\section*{Exponential depletion of a doped polysilicon gate through its oxide}

A doped polysilicon gate holds a finite dose of dopant. Whatever crosses the gate oxide during an anneal is taken from this dose, so the concentration that drives the transport falls as the transport proceeds. We derive the resulting loss law from six premises. We then relax three of them, one at a time, to find the dimensionless numbers that bound the error, and we evaluate the results for a model boron-doped gate.

\subsection*{Conventions and premises}

The stack is planar and laterally uniform, so transport takes place along one coordinate $x$. The gate occupies $-L<x<0$, the oxide $0<x<d$ and the substrate $x>d$. Concentrations count dopant atoms per unit volume and doses count them per unit area. The flux $J$ is positive toward the substrate. We write $C$ for the concentration in the gate and $c(x,t)$ for that in the oxide. At $t=0$ the gate has the uniform concentration $C_0$ and the oxide holds no dopant.

\begin{description}
\item[P1. Closed gate.] No dopant crosses the top surface $x=-L$, none is created or trapped in the stack, and the thicknesses $L$ and $d$ are constant.
\item[P2. Well-mixed gate.] The gate concentration is independent of position, $C=C(t)$.
\item[P3. Interface equilibrium.] The two sides of the gate--oxide interface are in the constant ratio $K=C_{\mathrm{ox}}/C_{\mathrm{poly}}$, so that $c(0,t)=KC(t)$. With this convention for the segregation coefficient, $K>1$ means that the dopant prefers the oxide.
\item[P4. Fickian oxide.] The flux in the oxide is $J=-D_{\mathrm{ox}}\,\partial c/\partial x$, with no drift term. The coefficient $D_{\mathrm{ox}}$ is independent of position, concentration and time.
\item[P5. Perfect sink.] The substrate removes the dopant that reaches it, so that $c(d,t)=0$.
\item[P6. Quasi-steady oxide.] The storage of dopant in the oxide is dropped from the balance. At each instant the oxide has the steady profile that belongs to its present boundary values.
\end{description}

\subsection*{The flux through the oxide}

Conservation of dopant in a thin slice of oxide gives $\partial c/\partial t=-\partial J/\partial x$. Inserting the flux of P4 yields the diffusion equation
\begin{equation}
\frac{\partial c}{\partial t}=D_{\mathrm{ox}}\frac{\partial^2 c}{\partial x^2}.
\label{eq:fick}
\end{equation}
The left side is the storage term, which P6 sets to zero. The second derivative of $c$ then vanishes, and $c$ is linear in $x$. Its two constants are fixed by P3 at $x=0$ and by P5 at $x=d$:
\begin{equation}
c(x,t)=KC(t)\left(1-\frac{x}{d}\right).
\label{eq:profile}
\end{equation}
The gradient is $-KC/d$ throughout the oxide, so P4 gives
\begin{equation}
J(t)=h\,C(t),\qquad h=\frac{KD_{\mathrm{ox}}}{d}.
\label{eq:flux}
\end{equation}
The transfer coefficient $h$ has the dimension of a velocity. It contains $K$ because the gradient is set by the concentration on the oxide side of the interface. Since $J$ does not depend on $x$, the flux that leaves the gate equals the flux that enters the substrate.

\subsection*{The dose balance of the gate}

By P2 the gate holds the dose $LC(t)$. By P1 this dose changes through the flux at $x=0$ and through nothing else, so
\begin{equation}
L\frac{dC}{dt}=-J=-hC.
\label{eq:balance}
\end{equation}
Dividing by $L$ gives $dC/dt=-C/\tau$, with the time constant
\begin{equation}
\tau=\frac{L}{h}=\frac{Ld}{KD_{\mathrm{ox}}}.
\label{eq:tau}
\end{equation}
Multiplication by $e^{t/\tau}$ turns this equation into $d(Ce^{t/\tau})/dt=0$. The product $Ce^{t/\tau}$ therefore keeps its initial value $C_0$, and
\begin{equation}
C(t)=C_0e^{-t/\tau},\qquad J(t)=J_0e^{-t/\tau},\qquad J_0=hC_0.
\label{eq:decay}
\end{equation}
The dose lost through the oxide is the time integral of the flux,
\begin{equation}
Q(t)=\int_0^tJ_0e^{-t'/\tau}\,dt'=hC_0\tau\left(1-e^{-t/\tau}\right).
\end{equation}
With $h\tau=L$ from Eq.~\eqref{eq:tau}, we obtain the loss law under P1--P6:
\begin{equation}
\boxed{Q(t)=C_0L\left[1-\exp\left(-\frac{t}{\tau}\right)\right],\qquad \tau=\frac{Ld}{KD_{\mathrm{ox}}}.}
\label{eq:result}
\end{equation}
Adding the dose that remains gives $Q+LC=C_0L$ at every time, as conservation requires.

\subsection*{Consequences for an anneal}

Expanding the exponential for short times gives
\begin{equation}
Q=\frac{KD_{\mathrm{ox}}C_0}{d}\,t\left[1-\frac{t}{2\tau}+O\!\left(\frac{t^2}{\tau^2}\right)\right].
\label{eq:short}
\end{equation}
The leading term $J_0t$ is the dose that a source of constant concentration would deliver, and it does not contain $L$. Because $J<J_0$ for $t>0$, it overestimates the loss. For long times $Q$ approaches $C_0L$, which contains no property of the oxide. The oxide thus sets the initial rate, and the gate sets the final dose.

Solving Eq.~\eqref{eq:result} for the time at which a fraction $f=Q/(C_0L)$ has been lost gives
\begin{equation}
t_f=\tau\ln\frac{1}{1-f},\qquad t_{1/2}=\tau\ln 2.
\label{eq:tf}
\end{equation}
This time is independent of $C_0$. Halving either the gate thickness or the oxide thickness halves it. So does any change of temperature or ambient that doubles the product $KD_{\mathrm{ox}}$. Conversely, a plot of $\ln(C_0/C)$ against $t$ is a straight line of slope $1/\tau$. For known thicknesses it determines that product, but not the two factors separately.

If the premises hold in each of several successive anneals, with durations $t_i$ and time constants $\tau_i$, the final concentration of one step is the initial concentration of the next. The exponentials multiply, and $t/\tau$ in Eq.~\eqref{eq:result} is replaced by $\sum_it_i/\tau_i$.

\subsection*{A bound for sums of exponentials}

Relaxing P6 or P2 will replace the single exponential by a sum of exponentials, so we first bound the difference between the two. Let $z=t/\tau$ and
\begin{equation}
y(z)=\sum_{n\ge1}w_ne^{-r_nz},\qquad w_n>0,\qquad\sum_{n\ge1}w_n=1,
\end{equation}
where the smallest rate $r_1$ lies between $0$ and $1$. Keeping the first term alone gives $y\ge w_1e^{-r_1z}\ge w_1e^{-z}$, and hence $y-e^{-z}\ge-(1-w_1)$. Replacing every rate by $r_1$ gives $y\le e^{-r_1z}$. The inequality $1-e^{-a}\le a$ then yields
\begin{equation}
y-e^{-z}\le e^{-r_1z}\left[1-e^{-(1-r_1)z}\right]\le(1-r_1)\,z\,e^{-r_1z}.
\end{equation}
The last expression has its maximum at $z=1/r_1$. For all $z\ge0$, therefore,
\begin{equation}
-(1-w_1)\le y-e^{-z}\le\frac{1}{e}\left(\frac{1}{r_1}-1\right).
\label{eq:bound}
\end{equation}

\subsection*{Storage in the oxide}

We drop P6 and keep P1--P5. Introduce the scaled variables
\begin{equation}
\xi=\frac{x}{d},\qquad\theta=\frac{D_{\mathrm{ox}}t}{d^2},\qquad u=\frac{c}{KC_0},\qquad\varepsilon=\frac{Kd}{L}.
\end{equation}
Then $t/\tau=\varepsilon\theta$, so $\varepsilon$ is the ratio of the oxide diffusion time $d^2/D_{\mathrm{ox}}$ to $\tau$. It also measures the storage: the profile of Eq.~\eqref{eq:profile} holds the dose $KCd/2$, which is $\varepsilon/2$ times the dose in the gate.

By P3, $C/C_0=u(0,\theta)$. Equation~\eqref{eq:fick}, the sink condition and the gate balance $L\,dC/dt=D_{\mathrm{ox}}\,\partial c/\partial x$ at $x=0$ become
\begin{equation}
\frac{\partial u}{\partial\theta}=\frac{\partial^2u}{\partial\xi^2},\qquad u(1,\theta)=0,\qquad
\left.\frac{\partial u}{\partial\theta}\right|_{\xi=0}=\varepsilon\left.\frac{\partial u}{\partial\xi}\right|_{\xi=0}.
\label{eq:scaled}
\end{equation}
Initially $u=1$ at $\xi=0$ and $u=0$ for $\xi>0$.

We seek modes $\varphi(\xi)e^{-\beta^2\theta}$ with $\varphi(0)=1$. The first two conditions in Eq.~\eqref{eq:scaled} fix the shape of $\varphi$. The third requires $-\beta^2=\varepsilon\varphi'(0)=-\varepsilon\beta\cot\beta$. Thus
\begin{equation}
\varphi_n(\xi)=\frac{\sin[\beta_n(1-\xi)]}{\sin\beta_n},\qquad\beta_n\tan\beta_n=\varepsilon.
\label{eq:modes}
\end{equation}
The function $\beta\tan\beta$ rises from zero to infinity on each interval from $(n-1)\pi$ to $(n-\tfrac12)\pi$ and is negative between these intervals. Each interval therefore holds one root $\beta_n$.

To superpose the modes, define a scalar product that counts both the gate and the oxide:
\begin{equation}
\langle\varphi,\psi\rangle=\varphi(0)\psi(0)+\varepsilon\int_0^1\varphi\psi\,d\xi.
\end{equation}
Multiplying $\varphi_n''=-\beta_n^2\varphi_n$ by $\varphi_m$, integrating by parts and using the boundary conditions gives
\begin{equation}
\beta_n^2\langle\varphi_n,\varphi_m\rangle=\varepsilon\int_0^1\varphi_n'\varphi_m'\,d\xi.
\end{equation}
The right side is symmetric in $n$ and $m$, so different modes are orthogonal. It is positive for $n=m$, so every mode decays. The problem is self-adjoint in this scalar product, and the Sturm--Liouville expansion theorem gives $u=\sum_nA_n\varphi_ne^{-\beta_n^2\theta}$.

The scalar product of the initial state with each mode is $1$, so $A_n=1/\langle\varphi_n,\varphi_n\rangle$. The integral of $\varphi_n^2$ is $\tfrac12(1+\cot^2\beta_n-\beta_n^{-1}\cot\beta_n)$. Substituting $\cot\beta_n=\beta_n/\varepsilon$ leads to
\begin{equation}
\frac{C}{C_0}=\sum_{n\ge1}A_ne^{-\beta_n^2\theta},\qquad A_n=\frac{2\varepsilon}{\beta_n^2+\varepsilon^2+\varepsilon}.
\label{eq:series}
\end{equation}
The weights $A_n$ are positive, and the initial condition makes their sum $1$. Since $\tan\beta_1>\beta_1$, we have $\beta_1^2<\varepsilon$. Equation~\eqref{eq:bound} therefore applies with $w_n=A_n$ and $r_n=\beta_n^2/\varepsilon$.

For small $\varepsilon$, we invert the expansion $\beta\tan\beta=\beta^2+\beta^4/3+\dots$ and insert the result in $A_1$:
\begin{equation}
\beta_1^2=\varepsilon-\frac{\varepsilon^2}{3}+O(\varepsilon^3),\qquad A_1=1-\frac{\varepsilon}{3}+O(\varepsilon^2).
\label{eq:small}
\end{equation}
To first order in $\varepsilon$, the difference $C/C_0-e^{-t/\tau}$ lies between $-\varepsilon/3$ and $\varepsilon/(3e)$ at all times. The exponential law for the gate is thus recovered when $Kd\ll L$.

With storage, the dose $Q_s$ received by the sink differs from the dose lost by the gate. Conservation gives $Q_s/(C_0L)=1-u(0,\theta)-\varepsilon\int_0^1u\,d\xi$. From Eq.~\eqref{eq:modes}, $1+\varepsilon\int_0^1\varphi_n\,d\xi=1/\cos\beta_n$, so
\begin{equation}
\frac{Q_s}{C_0L}=1-\sum_{n\ge1}\frac{A_n}{\cos\beta_n}\,e^{-\beta_n^2\theta}.
\label{eq:sinkdose}
\end{equation}
The terms with $n\ge2$ decay faster than $e^{-\pi^2\theta}$. The curve that remains without them crosses zero at the lag time
\begin{equation}
t_{\mathrm{lag}}=\frac{d^2}{D_{\mathrm{ox}}\beta_1^2}\ln\frac{A_1}{\cos\beta_1}\;\longrightarrow\;\frac{d^2}{6D_{\mathrm{ox}}}\qquad(\varepsilon\to0),
\label{eq:lag}
\end{equation}
where the limit follows from $A_1/\cos\beta_1=1+\varepsilon/6+O(\varepsilon^2)$. The limiting lag does not contain $K$, so the lag and the time constant together determine $D_{\mathrm{ox}}$ and $K$ separately.

\subsection*{Finite mixing in the gate}

We now restore P6 and drop P2. The gate concentration $C(x,t)$ obeys the diffusion equation with a constant coefficient $D_p$. By P1 its gradient vanishes at $x=-L$. At the interface, the flux arriving from the gate equals the oxide flux of Eq.~\eqref{eq:flux}, so $-D_p\,\partial C/\partial x=hC$ at $x=0$.

The modes that satisfy the condition at the top surface are $\cos[\lambda(x+L)/L]$, and they decay as $\exp(-\lambda^2D_pt/L^2)$. The interface condition requires
\begin{equation}
\lambda_n\tan\lambda_n=\mu,\qquad\mu=\frac{hL}{D_p}=\frac{L^2/D_p}{\tau}.
\label{eq:mu}
\end{equation}
This is the root condition of Eq.~\eqref{eq:modes} with $\mu$ in place of $\varepsilon$. The number $\mu$ is the ratio of the diffusion time of the gate to the depletion time.

These cosines are orthogonal over the gate. When the uniform initial state is expanded in them and then averaged over the thickness, each mode receives a weight equal to its squared mean divided by its mean square. The mean gate concentration is therefore
\begin{equation}
\frac{\bar C}{C_0}=\sum_{n\ge1}W_n\exp\left(-\frac{\lambda_n^2}{\mu}\frac{t}{\tau}\right),\qquad
W_n=\frac{2\mu^2}{\lambda_n^2(\lambda_n^2+\mu^2+\mu)}.
\label{eq:mean}
\end{equation}
The weights are positive and sum to $1$, and $\lambda_1^2<\mu$. Equation~\eqref{eq:bound} applies with $w_n=W_n$ and $r_n=\lambda_n^2/\mu$. The expansion $\lambda_1^2=\mu-\mu^2/3+O(\mu^3)$ gives $W_1=1+O(\mu^2)$. To first order in $\mu$, the mean concentration thus departs from Eq.~\eqref{eq:decay} by at most $\mu C_0/(3e)$, and the well-mixed result is recovered when $\mu\ll1$.

\subsection*{A substrate that fills}

Finally we drop P5 and keep the other five premises. Let the substrate be an initially undoped half-space with a constant diffusion coefficient $D_s$ and surface concentration $C_s(t)$. We take the same segregation coefficient at the lower interface, so that $c(d,t)=KC_s$. The linear oxide profile then carries the flux $J=h(C-C_s)$.

A dose $J\,dt'$ placed on the surface of a half-space at time $t'$ spreads as a half Gaussian. Its surface value at time $t$ is $J\,dt'/\sqrt{\pi D_s(t-t')}$, and superposition gives
\begin{equation}
C_s(t)=\int_0^t\frac{J(t')\,dt'}{\sqrt{\pi D_s(t-t')}}.
\end{equation}
By the maximum principle for diffusion, $C$ and $C_s$ stay between $0$ and $C_0$, so $J\le hC_0$. Inserting this bound in the integral yields
\begin{equation}
0\le C_s(t)\le\sigma(t)\,C_0,\qquad\sigma(t)=2h\sqrt{\frac{t}{\pi D_s}}.
\label{eq:sigma}
\end{equation}
The gate balance now reads $dC/dt=-(C-C_s)/\tau$. The integrating factor $e^{t/\tau}$ gives
\begin{equation}
C(t)=C_0e^{-t/\tau}+\frac{1}{\tau}\int_0^te^{-(t-t')/\tau}C_s(t')\,dt'.
\end{equation}
Because $\sigma$ increases with time, the last term lies between $0$ and $\sigma(t)C_0(1-e^{-t/\tau})$. With $Q$ from Eq.~\eqref{eq:result}, the dose $Q'=L(C_0-C)$ lost to this substrate obeys
\begin{equation}
[1-\sigma(t)]\,Q(t)\le Q'(t)\le Q(t).
\label{eq:sinkbound}
\end{equation}
The perfect sink thus gives an upper limit on the loss, and the shortfall is at most the fraction $\sigma$ of that limit.

\subsection*{Numerical illustration}

Consider a boron-doped polysilicon gate with $L=200$~nm on an oxide with $d=5$~nm, annealed at constant temperature in hydrogen for $t=4.0$~h. We assume the model parameters $C_0=1 \times 10^{20}\ \mathrm{cm^{-3}}$, $K=2$ and $D_{\mathrm{ox}}=1 \times 10^{-16}\ \mathrm{cm^2/s}$. The temperature and the hydrogen ambient enter through the assumed coefficients, and the ambient is taken to leave P1 intact. The results below belong to this model and are not measured properties of a gate stack.

Equations~\eqref{eq:flux} and \eqref{eq:tau} give
\begin{equation}
h=4.00 \times 10^{-10}\ \mathrm{cm/s},\qquad\tau=50000\ \mathrm{s}=13.9\ \mathrm{h}.
\end{equation}
The gate starts with the dose $C_0L=2.00 \times 10^{15}\ \mathrm{cm^{-2}}$ and loses it at the initial rate $J_0=4.00 \times 10^{10}\ \mathrm{cm^{-2}\,s^{-1}}$. By Eq.~\eqref{eq:tf}, half of it would be gone after $9.63$~h. At the end of the anneal $t/\tau=0.288$, and Eq.~\eqref{eq:result} gives
\begin{equation}
Q=5.00 \times 10^{14}\ \mathrm{cm^{-2}}.
\end{equation}
This is $25.0$\% of the initial dose, and the gate is left with $C=7.50 \times 10^{19}\ \mathrm{cm^{-3}}$. A source of constant concentration would have delivered $J_0t=5.76 \times 10^{14}\ \mathrm{cm^{-2}}$, which is $15$\% more.

For storage in the oxide, $\varepsilon=0.0500$, $\beta_1=0.2218$ and $A_1=0.9835$. By Eq.~\eqref{eq:bound}, $C/C_0$ is at no time more than $0.016$ below the exponential or more than $0.0062$ above it. The lag of Eq.~\eqref{eq:lag} is $415$~s. The anneal ends at $\theta=5.76$, where $e^{-\pi^2\theta}=2.0 \times 10^{-25}$, so we keep the first terms of Eqs.~\eqref{eq:series} and \eqref{eq:sinkdose}. They give a loss from the gate of $5.18 \times 10^{14}\ \mathrm{cm^{-2}}$ and a dose in the sink of $4.81 \times 10^{14}\ \mathrm{cm^{-2}}$. The difference resides in the oxide, and the quasi-steady $Q$ lies between the two values.

For mixing in the gate we assume $D_p=5 \times 10^{-12}\ \mathrm{cm^2/s}$, which gives $\mu=0.0016$. By Eqs.~\eqref{eq:mean} and \eqref{eq:bound}, $\bar C/C_0$ then stays within $2.0 \times 10^{-4}$ of the exponential.

For a substrate that fills we assume $D_s=2 \times 10^{-13}\ \mathrm{cm^2/s}$, which gives $\sigma=0.121$ at the end of the anneal. Expressed as a fraction of the initial dose, the allowance $\sigma Q/(C_0L)=0.030$ is the widest of the three bounds. By Eq.~\eqref{eq:sinkbound}, the model gate loses between $4.40 \times 10^{14}\ \mathrm{cm^{-2}}$ and $5.00 \times 10^{14}\ \mathrm{cm^{-2}}$ of boron to this substrate.

The anneal time $t$ is varied in the figure, which shows the fraction of the initial dose lost by the model gate at fixed $\tau=13.9$~h, $\varepsilon=0.0500$ and $D_s=2 \times 10^{-13}\ \mathrm{cm^2/s}$. The constant-source line $J_0t$ reaches the whole dose at $t=\tau$, whereas the exponential law bends away from it and is barely changed by storage in the oxide. The loss to a substrate that fills lies between $Q$ and the lower bound $(1-\sigma)Q$, and this interval widens as the anneal goes on.

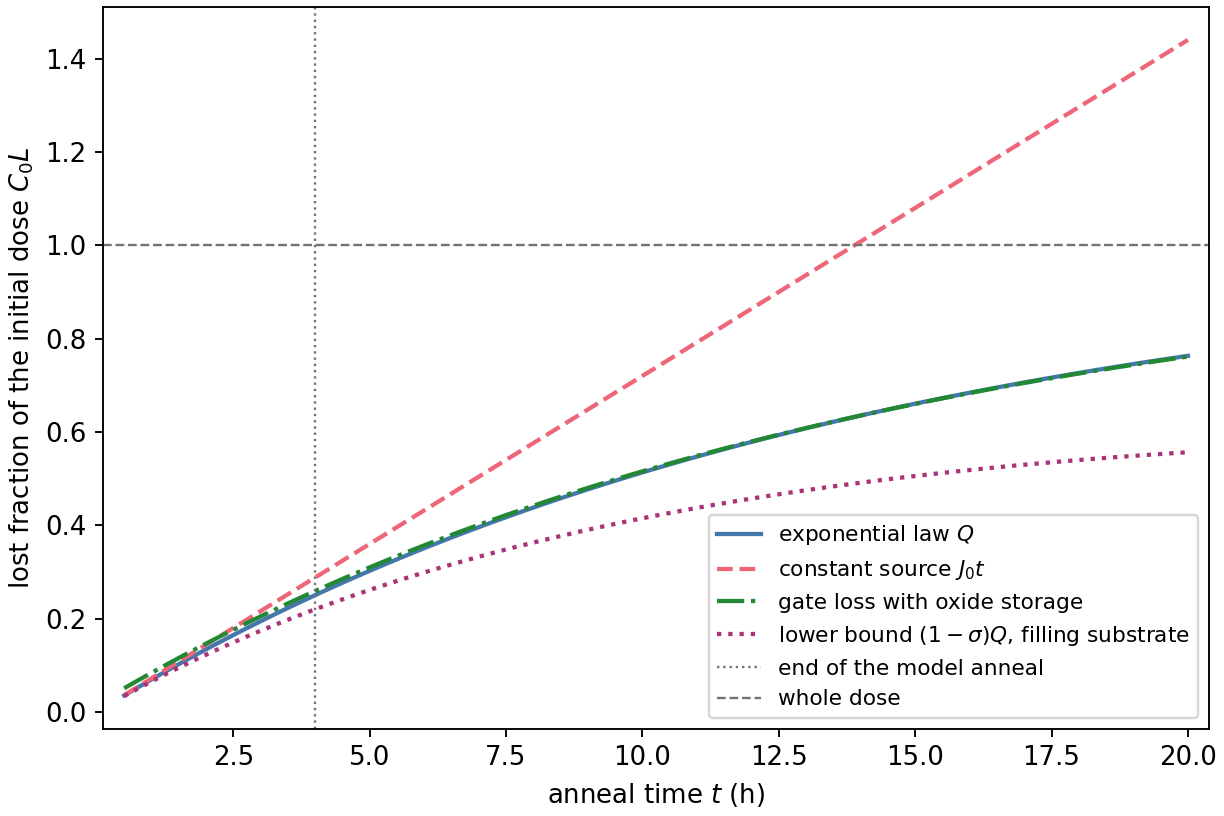

